# Thermal variance of the intermolecular transfer integral

I consider two neighbouring molecules in a stack, each with one frontier orbital. Their transfer integral $t$ is real and depends linearly on the displacements $u_1,u_2$ along one fixed direction:
$$t=t_0+\alpha\,(u_1-u_2).$$
The coupling $\alpha$ is an energy per length, and I choose the orbital phases so that $t_0>0$.

My premises are these. Each molecule is a rigid Einstein oscillator of mass $M$ and angular frequency $\omega$ with
$$H_i=\frac{p_i^2}{2M}+\frac12M\omega^2u_i^2 .$$
The oscillators are independent of each other and in thermal equilibrium at temperature $T$, and no carrier acts back on them. I write $k$ for Boltzmann's constant, angle brackets for the thermal average, and $\sigma^2=\langle t^2\rangle-\langle t\rangle^2$ for the variance.

## Problem 1. From two molecules to one

Express $\sigma^2$ through the mean square displacement of a single molecule.

**Solution.** The Hamiltonian $H_i$ is even in $u_i$, so $\langle u_i\rangle=0$ and $\langle t\rangle=t_0$. The variance is then
$$\sigma^2=\alpha^2\left(\langle u_1^2\rangle+\langle u_2^2\rangle-2\langle u_1u_2\rangle\right).$$
Since $H=H_1+H_2$ with commuting terms, the density operator is a product of two factors. Hence $\langle u_1u_2\rangle=\langle u_1\rangle\langle u_2\rangle=0$. The two oscillators are alike, so I write $\langle u^2\rangle$ for either mean square and obtain
$$\sigma^2=2\alpha^2\langle u^2\rangle .$$
The minus sign in $u_1-u_2$ has dropped out, and the two mean squares add.

## Problem 2. One oscillator in a number state

Find the mean square displacement in the state $|n\rangle$ with energy $\hbar\omega(n+\tfrac12)$.

**Solution.** I use ladder operators with $[a,a^\dagger]=1$ and
$$u=\ell\,(a+a^\dagger),\qquad \ell^2=\frac{\hbar}{2M\omega}.$$
Squaring and ordering the operators gives
$$u^2=\ell^2\left(a^2+a^{\dagger2}+2a^\dagger a+1\right).$$
The first two terms change $n$ by two and have no diagonal element. The rest gives
$$\langle n|u^2|n\rangle=\frac{\hbar}{2M\omega}(2n+1).$$
As a check, the mean potential energy is $\tfrac12M\omega^2\langle n|u^2|n\rangle=\tfrac12\hbar\omega(n+\tfrac12)$. This is half the total energy, as the virial theorem requires for a harmonic oscillator.

## Problem 3. The thermal average

Average the result of Problem 2 over the canonical distribution.

**Solution.** Let $x=\hbar\omega/(kT)$ and $z=e^{-x}$, so that $0<z<1$. The density operator is diagonal in $n$, and the zero-point factor cancels on normalisation. The state $|n\rangle$ therefore has probability $(1-z)z^n$. From
$$\sum_{n=0}^\infty z^n=\frac1{1-z},\qquad \sum_{n=0}^\infty nz^n=\frac{z}{(1-z)^2}$$
I get $\langle n\rangle=z/(1-z)$, and hence
$$\langle 2n+1\rangle=\frac{1+z}{1-z}=\frac{e^{x/2}+e^{-x/2}}{e^{x/2}-e^{-x/2}}=\coth\frac x2 .$$
The mean square displacement of one molecule is
$$\langle u^2\rangle=\frac{\hbar}{2M\omega}\coth\frac{\hbar\omega}{2kT}.$$

## Problem 4. The variance, by two routes

Assemble $\sigma^2$, and confirm it by treating $r=u_1-u_2$ as one coordinate.

**Solution.** Problems 1 and 3 together give
$$\boxed{\;\sigma^2=\alpha^2\,\frac{\hbar}{M\omega}\coth\frac{\hbar\omega}{2kT}\;}$$

For the second route I set $u_1=R+r/2$ and $u_2=R-r/2$. The potential energy becomes
$$\frac12M\omega^2(u_1^2+u_2^2)=M\omega^2R^2+\frac14M\omega^2r^2 .$$
The kinetic energy separates likewise, with total mass $2M$ for $R$ and reduced mass $\mu=M/2$ for $r$. Because $\tfrac14M\omega^2=\tfrac12\mu\omega^2$, the coordinate $r$ is an oscillator with mass $\mu$ and unchanged frequency $\omega$. Problem 3 with $M$ replaced by $\mu$ gives
$$\langle r^2\rangle=\frac{\hbar}{2\mu\omega}\coth\frac{\hbar\omega}{2kT}=\frac{\hbar}{M\omega}\coth\frac{\hbar\omega}{2kT}.$$
Multiplication by $\alpha^2$ reproduces the boxed result.

As $T\to0$ the hyperbolic cotangent tends to 1. A zero-point variance remains:
$$\sigma_0^2=\frac{\alpha^2\hbar}{M\omega}.$$

## Problem 5. The high-temperature limit, with a bound

Find the limit of $\sigma^2$ for $kT\gg\hbar\omega$ and bound the difference from it.

**Solution.** Let $y=\hbar\omega/(2kT)$. Since $\hbar/(M\omega)=2kT\,y/(M\omega^2)$, the variance can be written as
$$\sigma^2=\sigma_{\rm cl}^2\;y\coth y,\qquad \sigma_{\rm cl}^2=\frac{2\alpha^2kT}{M\omega^2}.$$
The partial-fraction expansion of the hyperbolic cotangent for real $y\neq0$ reads
$$y\coth y=1+2\sum_{m=1}^{\infty}\frac{y^2}{y^2+m^2\pi^2}.$$
Every term of the sum is positive, which gives a lower bound. Dropping $y^2$ from the denominators enlarges every term, and $\sum_m m^{-2}=\pi^2/6$ then gives an upper bound:
$$1<\frac{\sigma^2}{\sigma_{\rm cl}^2}<1+\frac{y^2}{3}=1+\frac{1}{12}\left(\frac{\hbar\omega}{kT}\right)^2 .$$
Both bounds meet as $T\to\infty$, so the ratio $\sigma^2/\sigma_{\rm cl}^2$ tends to 1.

The limiting form $\sigma_{\rm cl}^2$ contains no $\hbar$. It also follows from equipartition, $\tfrac12M\omega^2\langle u^2\rangle=\tfrac12kT$, inserted into Problem 1. The lower bound shows that the classical formula underestimates the variance at every finite temperature.

## Problem 6. The whole distribution of $t$

Show that $t$ is normally distributed, and find the probability that it has the opposite sign to $t_0$.

**Solution.** I compute the characteristic function $\langle e^{iqu}\rangle$ for one molecule. With $s=q^2\ell^2$, the Baker–Campbell–Hausdorff formula for operators whose commutator is a number gives
$$e^{iqu}=e^{-s/2}\,e^{iq\ell a^\dagger}e^{iq\ell a}.$$
Expanding both exponentials between number states leaves
$$\langle n|e^{iqu}|n\rangle=e^{-s/2}\sum_{k=0}^n\binom nk\frac{(-s)^k}{k!}.$$
I weight this with $(1-z)z^n$ and sum over $n$ first, using $\sum_n\binom nk z^n=z^k/(1-z)^{k+1}$. The double sum converges absolutely for $0<z<1$, so the order may be exchanged. The result is
$$\langle e^{iqu}\rangle=\exp\left[-\frac s2-\frac{sz}{1-z}\right]=\exp\left[-\frac s2\,\frac{1+z}{1-z}\right]=e^{-q^2\langle u^2\rangle/2}.$$
This is the characteristic function of a normal distribution with variance $\langle u^2\rangle$.

For the transfer integral the two independent molecules contribute one factor each, with arguments $q\alpha$ and $-q\alpha$:
$$\langle e^{iqt}\rangle=e^{iqt_0}\,e^{-q^2\alpha^2\langle u^2\rangle}=e^{iqt_0-q^2\sigma^2/2}.$$
So $t$ is normal with mean $t_0$ and variance $\sigma^2$, at every temperature. Integrating its density over negative values gives
$$P(t<0)=\frac12\,\mathrm{erfc}\left(\frac{t_0}{\sqrt2\,\sigma}\right).$$

## Problem 7. Neighbouring pairs share a molecule

In a stack of equal molecules let $t_j=t_0+\alpha(u_j-u_{j+1})$. Find the covariance of successive transfer integrals and the variance of their mean over $N$ successive pairs.

**Solution.** The pairs $j$ and $j+1$ share the displacement $u_{j+1}$, which enters them with opposite signs. All other products average to zero, so
$$\mathrm{Cov}(t_j,t_{j+1})=-\alpha^2\langle u^2\rangle=-\frac{\sigma^2}{2}.$$
The correlation coefficient is $-\tfrac12$. Pairs without a common molecule are uncorrelated.

The displacements are independent normal variables, so $t_j$ and $t_{j+1}$ are jointly normal. If $t_j$ is known to lie $\delta$ above $t_0$, the conditional mean of $t_{j+1}$ lies $\delta/2$ below $t_0$.

In the sum over $N$ successive pairs the inner displacements cancel:
$$\sum_{j=1}^{N}(t_j-t_0)=\alpha\,(u_1-u_{N+1}).$$
Its variance is $\sigma^2$ for every $N\ge1$. The mean over the $N$ pairs therefore has standard deviation $\sigma/N$, whereas $N$ uncorrelated pairs would give $\sigma/\sqrt N$.

## Problem 8. A model rubrene stacking pair at 300 K

Take the molecular mass of rubrene, 532.7 amu. The other parameters define a model pair: an assumed oscillator energy $\hbar\omega$ of 5 meV, an assumed coupling $\alpha$ of 200 meV/Å and an assumed mean transfer integral $t_0$ of 100 meV. Find the spread of $t$, its classical estimate, the probability of a sign change, and the consequences for neighbouring pairs. Repeat the spread at 30 K and 100 K with the same parameters.

**Solution.** The angular frequency is $\omega=$ 7.60 × 10¹² s⁻¹. At 300 K the argument of the hyperbolic cotangent is $y=$ 0.0967.

*Displacements.* Problem 3 gives a root mean square displacement of 0.0902 Å for one molecule. The difference $u_1-u_2$ has a root mean square of 0.128 Å, larger by the factor $\sqrt2$ from Problem 1.

*Spread of the transfer integral.* Multiplying by $\alpha$ gives
$$\sigma=\alpha\sqrt{\frac{\hbar}{M\omega}\coth\frac{\hbar\omega}{2kT}},$$
which is 25.5 meV, or 25.5 percent of $t_0$. The zero-point value $\sigma_0$ is 7.92 meV.

*Classical estimate.* The ratio of the full variance to the classical one is $y\coth y$, by Problem 5. I evaluate both standard deviations at the three temperatures:

| $T$ (K) | $\sigma$ (meV) | $\sigma_{\rm cl}$ (meV) | $\sigma^2/\sigma_{\rm cl}^2$ |
|---:|---:|---:|---:|
| 30 | 9.165 | 8.057 | 1.294 |
| 100 | 14.91 | 14.71 | 1.028 |
| 300 | 25.52 | 25.48 | 1.003 |

At 300 K the classical formula misses 0.31 percent of the full variance. At 30 K it misses 23 percent.

On cooling, the full standard deviation $\sigma$ levels off at the zero-point value $\sigma_0$, while the classical $\sigma_{\rm cl}$ keeps falling towards zero. Both are plotted against temperature for the model pair, with $M$ fixed at 532.7 amu, $\hbar\omega$ at 5 meV and $\alpha$ at 200 meV/Å. Towards 300 K the two curves become nearly indistinguishable.

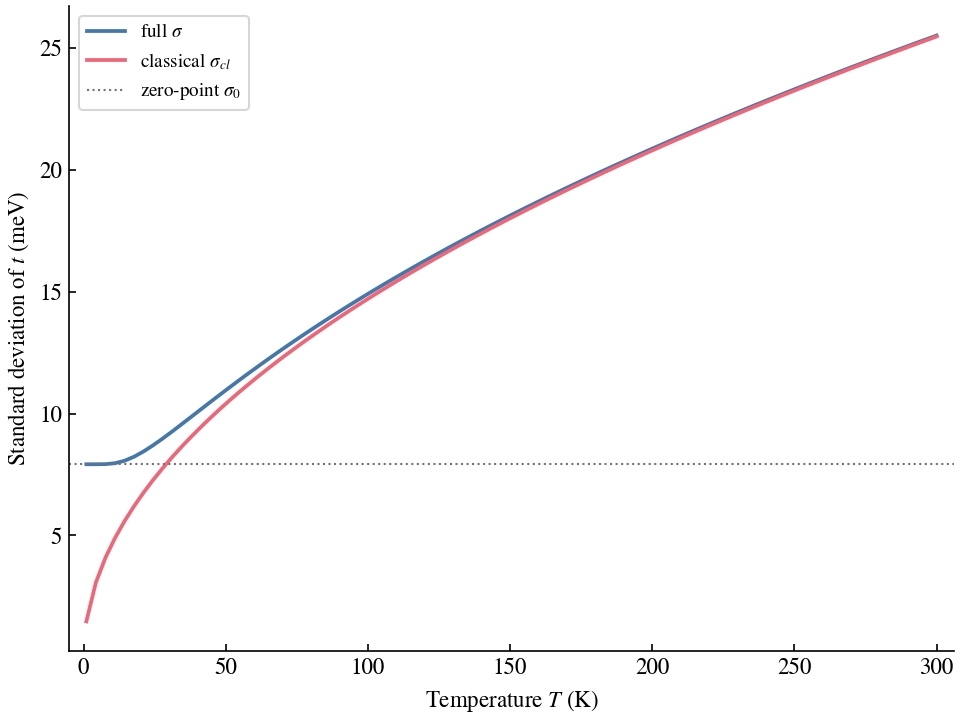

*Sign change.* Problem 6 gives $P(t<0)=$ 4.5 × 10⁻⁵ at 300 K. The mean square transfer integral is $\langle t^2\rangle=t_0^2+\sigma^2$, so the fluctuations raise it above $t_0^2$ by 6.51 percent.

*Neighbouring pairs.* If one pair has a transfer integral one standard deviation above $t_0$, the conditional mean of the next one lies 12.8 meV below $t_0$. The mean over four successive pairs has a standard deviation of 6.38 meV. Four uncorrelated pairs would give 12.8 meV.

These energies belong to the model pair, since they rest on the assumed $\omega$, $\alpha$ and $t_0$. The spread $\sigma$ is proportional to $|\alpha|$ at every temperature. Its classical form is proportional to $|\alpha|/\omega$ at fixed $M$ and $T$, so halving the assumed $\omega$ doubles $\sigma_{\rm cl}$.